\section*{Free electrons from deep, compensated and multi-site donors}

I want the free electron density $n$ in an n-type crystal whose donors are deep enough to stay partly occupied, with acceptors present and with donors on one or several kinds of site. I also want the slope of $\ln n$ against $1/kT$, because the ionization energy is to be read from it.

\subsection*{Premises and conventions}

All densities are per volume, $k$ is Boltzmann's constant, and $T$ is the temperature. I work with a uniform crystal in thermal equilibrium and assume the following.

\begin{itemize}
\item The conduction band is parabolic and isotropic with mass $m^*$ and edge $E_c$. The Fermi level $E_F$ lies several $kT$ below $E_c$, so Boltzmann statistics hold in the band.
\item Donors of kind $i$ have density $N_{D,i}$, and $N_D=\sum_i N_{D,i}$. Each is either empty and positive, or neutral with one electron in a level at $E_c-E_i$, where $E_i>0$ is the ionization energy. The neutral donor has $g_i$ states, the empty one has one. Donors do not interact.
\item Acceptors of density $N_A<N_D$ have each taken up one electron. Holes are left out of the charge balance.
\item $E_i$, $g_i$, $m^*$ and all dopant densities are independent of temperature.
\end{itemize}

\subsection*{Step 1: electrons in the band}

With $\varepsilon=E-E_c$ and both spin directions counted, the density of states is $(2m^*/\hbar^2)^{3/2}\sqrt{\varepsilon}/(2\pi^2)$. I multiply by the Boltzmann factor and integrate:
\begin{equation}
n=\frac{1}{2\pi^2}\left(\frac{2m^*}{\hbar^2}\right)^{3/2}e^{-(E_c-E_F)/kT}\int_0^\infty\sqrt{\varepsilon}\,e^{-\varepsilon/kT}\,d\varepsilon .
\end{equation}
The integral equals $\sqrt{\pi}\,(kT)^{3/2}/2$, so
\begin{equation}
n=N_c\,e^{-(E_c-E_F)/kT},\qquad N_c=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}.
\end{equation}

\subsection*{Step 2: ionized fraction of a donor}

A donor of kind $i$ exchanges electrons with the band at chemical potential $E_F$. Its grand partition function has one term for the empty state and $g_i$ equal terms for the neutral states:
\begin{equation}
Z_i=1+g_i\,e^{(E_F-E_c+E_i)/kT}.
\end{equation}
The probability of the empty, ionized state is $f_i=1/Z_i$. Step 1 lets me replace $e^{(E_F-E_c)/kT}$ by $n/N_c$, which removes the Fermi level:
\begin{equation}
f_i=\frac{1}{1+n/N_{1,i}},\qquad N_{1,i}=\frac{N_c}{g_i}\,e^{-E_i/kT}.
\end{equation}
So $N_{1,i}$ is the electron density at which half the donors of kind $i$ are ionized.

\subsection*{Step 3: neutrality}

The negative charges are the free electrons and the ionized acceptors, and the positive charges are the ionized donors. Hence
\begin{equation}
n+N_A=\sum_i\frac{N_{D,i}}{1+n/N_{1,i}} .
\end{equation}
The left side rises with $n$ and every term on the right falls. At $n=0$ the left side is $N_A$ and the right side is the larger $N_D$; for large $n$ the left side wins. There is therefore one positive solution.

\subsection*{Step 4: one kind of donor}

I drop the index and write $E_d$ for the ionization energy. Multiplying the neutrality condition by $n+N_1$ gives $(n+N_A)(n+N_1)=N_DN_1$. I collect the terms with $N_1$ on one side:
\begin{equation}
\frac{n\,(n+N_A)}{N_D-N_A-n}=N_1=\frac{N_c}{g}\,e^{-E_d/kT}.
\end{equation}
This is the quadratic $n^2+(N_A+N_1)n-N_1(N_D-N_A)=0$. Its roots have a negative product, so one of them is positive. Written without a difference of nearly equal terms, it is
\begin{equation}
n=\frac{2N_1(N_D-N_A)}{N_A+N_1+\sqrt{(N_A+N_1)^2+4N_1(N_D-N_A)}} .
\end{equation}

\subsection*{Step 5: limits}

\emph{Weak compensation.} If $N_A\ll n\ll N_D$, the numerator $n(n+N_A)$ becomes $n^2$ and the denominator $N_D-N_A-n$ becomes $N_D$, so
\begin{equation}
n\simeq\sqrt{N_DN_1}.
\end{equation}
Put back into the premise, this requires $N_A\ll\sqrt{N_DN_1}\ll N_D$.

\emph{Compensation in control.} If $n\ll N_A$ and also $n\ll N_D-N_A$, the numerator becomes $nN_A$ and the denominator $N_D-N_A$, so
\begin{equation}
n\simeq N_1\,\frac{N_D-N_A}{N_A}.
\end{equation}
The two premises now read $N_1\ll N_A^2/(N_D-N_A)$ and $N_1\ll N_A$. I need both: when $N_A$ is close to $N_D$, the second is the stricter one.

\emph{Saturation.} If $N_1$ is much larger than $N_D$, the square root tends to $N_1$ plus terms that stay finite, and $n\to N_D-N_A$.

\subsection*{Step 6: slope}

I set $\beta=1/kT$ and define the slope energy $S=-d\ln n/d\beta$. Since $N_c\propto\beta^{-3/2}$,
\begin{equation}
-\frac{d\ln N_{1,i}}{d\beta}=E_i+\tfrac32kT .
\end{equation}
The fraction $f_i$ depends on $N_{1,i}/n$ alone, with $df_i=f_i(1-f_i)\,(d\ln N_{1,i}-d\ln n)$. I differentiate the neutrality condition of step 3 and abbreviate $w_i=N_{D,i}f_i(1-f_i)$:
\begin{equation}
n\,d\ln n=\sum_iw_i\,(d\ln N_{1,i}-d\ln n).
\end{equation}
Solving for $d\ln n$ gives
\begin{equation}
S=\frac{\sum_iw_i\left(E_i+\frac32kT\right)}{n+\sum_iw_i}.
\end{equation}
For one kind of donor, $N_Df=n+N_A$ and $N_D(1-f)=N_D-N_A-n$. These two add up to $N_D$, so $n/w$ splits into two fractions and
\begin{equation}
S=\frac{E_d+\frac32kT}{1+\dfrac{n}{n+N_A}+\dfrac{n}{N_D-N_A-n}} .
\end{equation}
Under weak compensation the denominator tends to 2 and $S\to E_d/2+\frac34kT$. With compensation in control it tends to 1 and $S\to E_d+\frac32kT$. The terms in $kT$ come from $N_c$. To get straight lines of slope $-E_d/2$ and $-E_d$, I therefore plot $\ln(nT^{-3/4})$ in the first case and $\ln(nT^{-3/2})$ in the second, against $1/kT$.

\subsection*{Step 7: what a splitting of the level does}

Let half the donors have $E_d-\delta$ and half $E_d+\delta$, with the same $g$. At fixed $n$, the ionized fraction as a function of the ionization energy $E$ obeys
\begin{equation}
\frac{d^2f}{dE^2}=\frac{f(1-f)(1-2f)}{(kT)^2},
\end{equation}
which is positive for $f<1/2$. Since $f$ falls with $E$, it is enough that $f<1/2$ at the shallower level. I evaluate this at the $n$ that solves the unsplit problem. The mean of the two fractions then exceeds the fraction at $E_d$, the right side of the neutrality condition exceeds the left, and the solution moves to larger $n$.

\subsection*{Illustration: silicon donors in AlN}

I take $T=$ 300 K. The donor and band parameters are assumed: $E_d=$ 265 meV, $g=$ 2, $m^*=$ 0.3 electron masses and $N_D=$ 10¹⁸ cm$^{-3}$. They give $N_c=$ 4.12 × 10¹⁸ cm$^{-3}$ and $N_1=$ 7.28 × 10¹³ cm$^{-3}$.

I compare three model samples. Samples A and B have one donor level and assumed acceptor densities of 10¹⁴ and 10¹⁷ cm$^{-3}$. Sample C has the acceptors of B, but its donors are divided equally between two levels at 250 and 280 meV, an assumed splitting with $\delta=$ 15 meV. For A and B I use the root of step 4, for C a numerical solution of the condition in step 3. The limit column holds the matching formula of step 5.

\begin{center}
\begin{tabular}{lccc}
Sample & $n$ (cm$^{-3}$) & limit (cm$^{-3}$) & $S$ (meV)\\
\hline
A & 8.45 × 10¹⁵ & 8.54 × 10¹⁵ & 152\\
B & 6.51 × 10¹⁴ & 6.56 × 10¹⁴ & 302\\
C & 7.41 × 10¹⁴ & -- & 295\\
\end{tabular}
\end{center}

First I check the premises. Solving neutrality for A again, with the Fermi--Dirac integral in place of the Boltzmann factor, lowers $n$ by 0.036 percent. For the holes I use the law of mass action, $np=N_cN_v\,e^{-E_g/kT}$, with the compiled room-temperature gap $E_g=$ 6.015 eV (Feneberg, 2010) and an assumed valence-band density of states $N_v=$ 10²⁰ cm$^{-3}$. In B, which has the fewest electrons of the three, this gives $p/n=$ 9 × 10⁻⁹³, so leaving out the holes is consistent.

At equal donor density, A has 13.0 times as many free electrons as B. The splitting in C raises $n$ by a factor 1.14 over B. This is the direction found in step 7, whose condition is met: at the electron density of B, the ionized fraction of the shallower level is 0.167, below $1/2$.

If a limiting formula is used to get $E_d$ from the slope, it must be the one whose premises the sample meets. For B, the compensated formula gives $E_d\simeq S-\frac32kT=$ 263 meV, close to the input. The weak-compensation formula applied to the same slope would give $2S-\frac32kT=$ 564 meV, more than twice the input.

The slope energy $S$ for one kind of donor is plotted against the acceptor density $N_A$, with $T=$ 300 K, $N_D=$ 10¹⁸ cm$^{-3}$, $E_d=$ 265 meV and the same $g$ and $m^*$ as in samples A and B. It rises from the weak-compensation limit to the compensated one, both drawn as horizontal lines. In the range between them, neither limiting formula matches the slope.

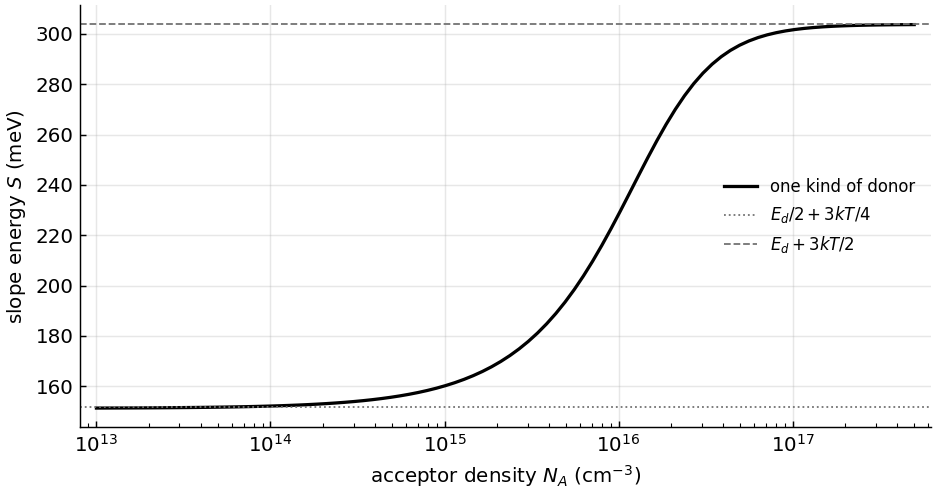

